Question

Thick pellicle: where do the focus shift t(1 − 1/n) and the factor (n² − 1)/n³ come from?

A plane-parallel pellicle of thickness t and refractive index n stands between the mask and the projection lens. I want to show that it shifts the object focus by t(1 − 1/n), and that refocusing leaves a wave aberration of leading size t(n² − 1)s⁴/(8n³) at the pupil edge, where s = NA/M. But when I expand the optical path of the plate in the sine of the ray angle and drop the quadratic term as "focus", I am left with t(1 − 1/n³)s⁴/8. Which is right? Does it matter whether I refocus with the mask or with the wafer? And how large is the effect for a fluorinated silica plate 0.8 mm thick at 157 nm, with NA = 0.85 and M = 4?

Answer

The value t(n² − 1)s⁴/(8n³) holds when the mask is moved to the paraxial focus. That movement adds a path proportional to the cosine of the ray angle. The cosine has a fourth-order term as well as a quadratic one, and this term is missing from your subtraction. Moving the wafer gives a third coefficient, derived in section 7.

1. Premises and conventions

(a) The light is monochromatic, with vacuum wavelength λ, wavenumber k = 2π/λ and time factor exp(−iωt′), t′ being the time. The z axis points from the mask to the lens. The index is 1 around the plate and in front of the wafer.

(b) The plate is homogeneous, isotropic, nonmagnetic, lossless and uncoated, with n > 1. Its faces are flat and perpendicular to the axis. We keep the wave that crosses it once and leave out multiple reflections.

(c) Without the plate, the lens images the nominal mask plane onto the nominal wafer plane free of aberration, with reduction ratio M > 1. It obeys the sine condition: a plane wave leaving the mask at an angle θ to the axis, with σ = sin θ, reaches the wafer with direction sine Mσ.

(d) The lens accepts a cone centred on the axis, with wafer-side numerical aperture NA < 1. Hence σ ≤ s = NA/M, and the normalized pupil radius is ρ = σ/s.

(e) The wave aberration is the optical path of a plane wave in the actual arrangement minus its path in the nominal one. A positive value is a phase delay. A path common to all plane waves does not change the image intensity, so we may subtract the value at σ = 0.

The results hold under these premises, for any thickness that fits between mask and lens.

2. The optical path added by the plate

Decompose the field leaving the mask into plane waves. The faces of the plate are planes of constant z, so the transverse wavenumber kσ is the same inside and outside, which is Snell's law. The total wavenumber is k outside and nk inside. The axial wavenumbers are therefore kq and kq′, with

q = √(1 − σ²),   q′ = √(n² − σ²).

Both are real and positive, since σ ≤ s < 1 < n. The Fresnel amplitude coefficients of the two faces multiply to 4qq′/(q + q′)² for TE polarization and to 4n²qq′/(n²q + q′)² for TM polarization. These products are real and positive, so the faces add no phase, and what follows applies to both polarizations.

Take a reference plane behind the plate, fixed to the lens at a distance L from the nominal mask plane. Without the plate, a wave gains the phase kLq on its way there. With the plate at a distance g from the mask, it gains

k[gq + tq′ + (L − g − t)q] = kLq + kt(q′ − q).

The gap g has cancelled, and the added optical path is

W(σ) = t[√(n² − σ²) − √(1 − σ²)].   (1)

To expand it, use the binomial series, convergent for |v| < 1:

1 − √(1 − v) = Σ cⱼvʲ = v/2 + v²/8 + v³/16 + …,   (2)

where j starts at 1, c₁ = 1/2 and cⱼ₊₁/cⱼ = (2j − 1)/(2j + 2). Every cⱼ is positive. Put v = σ² in the second root of (1), and write the first as n√(1 − v) with v = σ²/n². This gives

W(σ) − W(0) = t Σ cⱼ(1 − 1/n²ʲ⁻¹)σ²ʲ
= t(1 − 1/n)σ²/2 + t(1 − 1/n³)σ⁴/8 + …   (3)

The second term is the one you found. It is the fourth-order term before anything has been moved.

3. The focus shift

Move the mask a distance d away from the lens. Because g does not appear in (1), it makes no difference whether the plate moves with it. Each plane wave crosses an extra axial distance d in index 1 and gains the path dq. With the axial value subtracted, the total aberration is

U(σ) = W(σ) − W(0) + d[√(1 − σ²) − 1].

By (2) and (3),

U(σ) = Σ cⱼ[t(1 − 1/n²ʲ⁻¹) − d]σ²ʲ.   (4)

The paraxial focus is defined as the position at which the σ² term vanishes. Setting the bracket with j = 1 to zero gives d = d₀, where

d₀ = t(1 − 1/n).   (5)

This is positive. Seen through the plate, the mask appears closer to the lens by d₀, and it has to be moved away from the lens by that distance.

4. What remains after refocusing

Insert (5) into (4), and call the remaining aberration R(σ). The bracket of order j becomes

t(1 − 1/n²ʲ⁻¹) − t(1 − 1/n) = t(1/n − 1/n²ʲ⁻¹).

For j = 2 this is t(n² − 1)/n³, and for j = 3 it is t(n⁴ − 1)/n⁵. Thus

R(σ) = t(n² − 1)σ⁴/(8n³) + t(n⁴ − 1)σ⁶/(16n⁵) + …,   (6)

or, in closed form,

R(σ) = t[√(n² − σ²) − n] + (t/n)[1 − √(1 − σ²)].   (7)

With σ = sρ, the leading term is the primary spherical aberration Aρ⁴, whose value at the pupil edge is

A = t(n² − 1)s⁴/(8n³),   s = NA/M.   (8)

It is positive, so the marginal wave is delayed relative to the axial one. Your expression exceeds A by d₀s⁴/8, and the fourth-order part of the mask movement removes just that amount.

The higher terms can be bounded. With y = 1/n², the term of order j in (6) is (t/n)cⱼ(1 − yʲ⁻¹)σ²ʲ, which is positive for j ≥ 2 and σ > 0. The ratio of the next term to this one is

σ² × (2j − 1)/(2j + 2) × (1 − yʲ)/(1 − yʲ⁻¹).

The last factor equals 1 + yʲ⁻¹/(1 + y + … + yʲ⁻²). The sum in this denominator has j − 1 terms, each larger than yʲ⁻¹ because y < 1, so the factor is less than j/(j − 1). The ratio is therefore less than σ²(2j² − j)/(2j² − 2), which is at most σ² for j ≥ 2. Comparison with a geometric series gives, at the pupil edge,

A < R(s) < A/(1 − s²).   (9)

So (8) falls short of the full marginal aberration by less than the fraction s² of the latter.

5. The same result from rays

A ray leaves an axial point of the mask at the angle θ and crosses the plate at the angle θ′, with sin θ′ = σ/n. It emerges parallel to its first direction, but closer to the axis by t(tan θ − tan θ′) than it would be without the plate. Extended backwards, it meets the axis at a point displaced towards the lens by

Δ(σ) = t(1 − tan θ′/tan θ) = t(1 − q/q′),

since tan θ = σ/q and tan θ′ = σ/q′. Expanding the two roots gives

Δ(σ) = d₀ + t(n² − 1)σ²/(2n³) + …   (10)

The limit σ → 0 reproduces (5), and the second term is the leading longitudinal spherical aberration. To connect rays with waves, differentiate U:

dU/dσ = tσ/q − tσ/q′ − dσ/q = [Δ(σ) − d] tan θ,   (11)

where the third term in the middle is the distance d times σ/q. For d = d₀ the right side begins with t(n² − 1)σ³/(2n³). Its integral from 0 to s is A, in agreement with (8).

Moreover, (q/q′)² = 1 − (n² − 1)/(n² − σ²) falls as σ grows, so Δ rises strictly. By (11), no choice of d makes U constant across the pupil: the aberration cannot be removed by moving the mask.

6. The best mask position

Define the best focus as the position of least variance of the aberration, with uniform weight over the pupil area. The variable u = ρ² is then uniformly distributed between 0 and 1, and the mean of uᵐ is 1/(m + 1).

Put d = d₀ + δ. The extra movement adds δ[√(1 − s²u) − 1]. For δ of order ts², as found below, its u² term is of order ts⁶. To order ts⁴ we thus have

U = Au² − Bu,   B = δs²/2.

The variance of u² is 1/5 − 1/9 = 4/45, that of u is 1/3 − 1/4 = 1/12, and their covariance is 1/4 − 1/6 = 1/12. Hence

Var U = 4A²/45 − AB/6 + B²/12 = A²/180 + (B − A)²/12.

The minimum lies at B = A, which gives the extra movement and the root-mean-square (rms) aberration:

δ = t(n² − 1)s²/(4n³),   rms = A/(6√5).   (12)

By (10), this position lies halfway between the paraxial and the marginal focus, to leading order. With its mean removed, the aberration there is (A/6)(6ρ⁴ − 6ρ² + 1). The polynomial in brackets is the Zernike polynomial of primary spherical aberration, normalized to 1 at the edge, so its coefficient is A/6.

The minimum can also be found without expanding. If a movement δ adds δf(u) to an aberration R, the variance is Var R + 2δ Cov(R, f) + δ² Var f. This parabola in δ has its minimum at δ = −Cov(R, f)/Var f, where

rms² = Var R − [Cov(R, f)]²/Var f.   (13)

For the mask, R is given by (7) and f = √(1 − s²u) − 1.

7. Refocusing with the wafer

Leave the mask in its nominal plane and move the wafer a distance w away from the lens. By premise (c) the direction sine there is Mσ, so the aberration becomes

P(σ) = W(σ) − W(0) + w[√(1 − M²σ²) − 1].   (14)

Its quadratic term is (d₀ − M²w)σ²/2, which vanishes for w = d₀/M². The fourth-order term at the pupil edge is then

t(1 − 1/n³)s⁴/8 − M²d₀s⁴/8 = A − (M² − 1)d₀s⁴/8 = A[1 − (M² − 1)n²/(n + 1)].   (15)

The last step uses d₀s⁴/8 = An²/(n + 1), which follows from (5) and (8). For M > 1 the result differs from A, so (8) requires that the refocusing be done on the mask side. The best wafer position follows from (13), with P in place of R and f = √(1 − NA²u) − 1.

8. Numerical illustration

Take t = 0.8 mm, λ = 157 nm, NA = 0.85 and M = 4, so that s = 0.2125. Represent the fluorinated silica by a model plate with an assumed index n = 1.65. The following values belong to this model.

By (5), the mask must move away from the lens by

d₀ = 315 µm.

By (8), the leading marginal aberration at that position is

A = 78.2 nm = 0.498 λ.

The sixth-order term of (6) adds 2.41 nm. The closed form (7) gives 80.7 nm, between A and the upper bound of 81.9 nm from (9).

By (12), a further movement of 3.46 µm reaches the best focus to leading order. There the Zernike coefficient is 13.0 nm and the rms aberration is 5.83 nm. The unexpanded minimum (13) is 6.04 nm, or 0.0385 λ.

If the wafer is moved instead, the paraxial focus lies at w = 19.7 µm. The fourth-order term (15) is then −14.4 times A, and the full marginal aberration (14) is −2.04 µm. At the best wafer position, (13) gives an rms aberration of 154 nm, which is 25 times the value at the best mask position.

Does the choice between mask and wafer matter at other apertures too? The plot shows the least rms aberration (13) against NA for both ways of refocusing, with t = 0.8 mm, n = 1.65 and M = 4 held fixed. The mask curve stays close to the leading-order value (12), which grows as NA⁴, while the wafer curve lies more than an order of magnitude higher throughout and draws further away as NA increases.

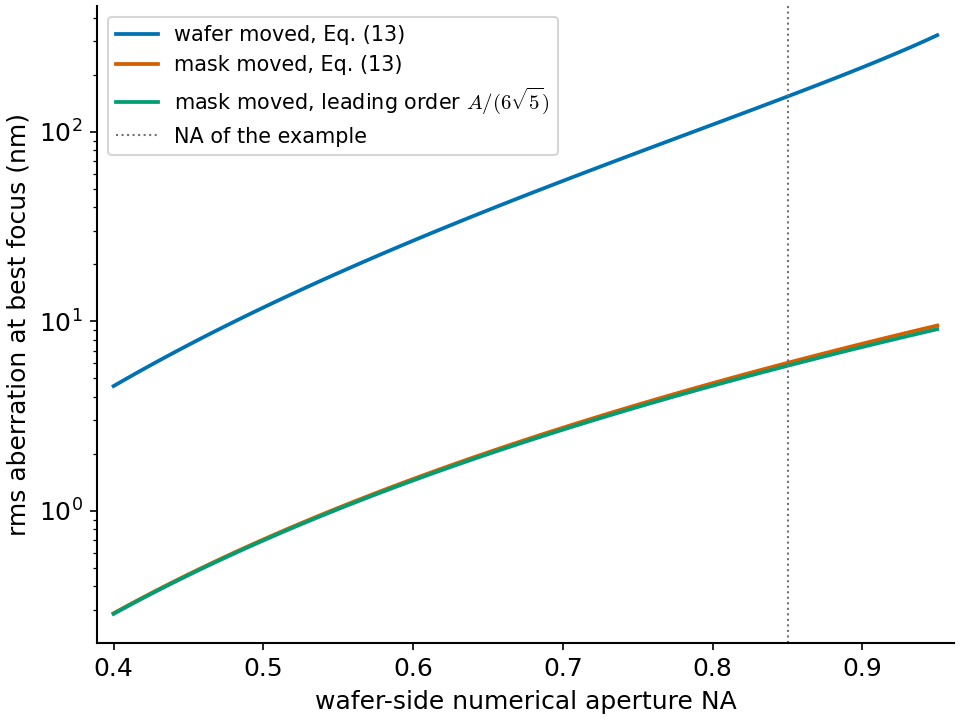

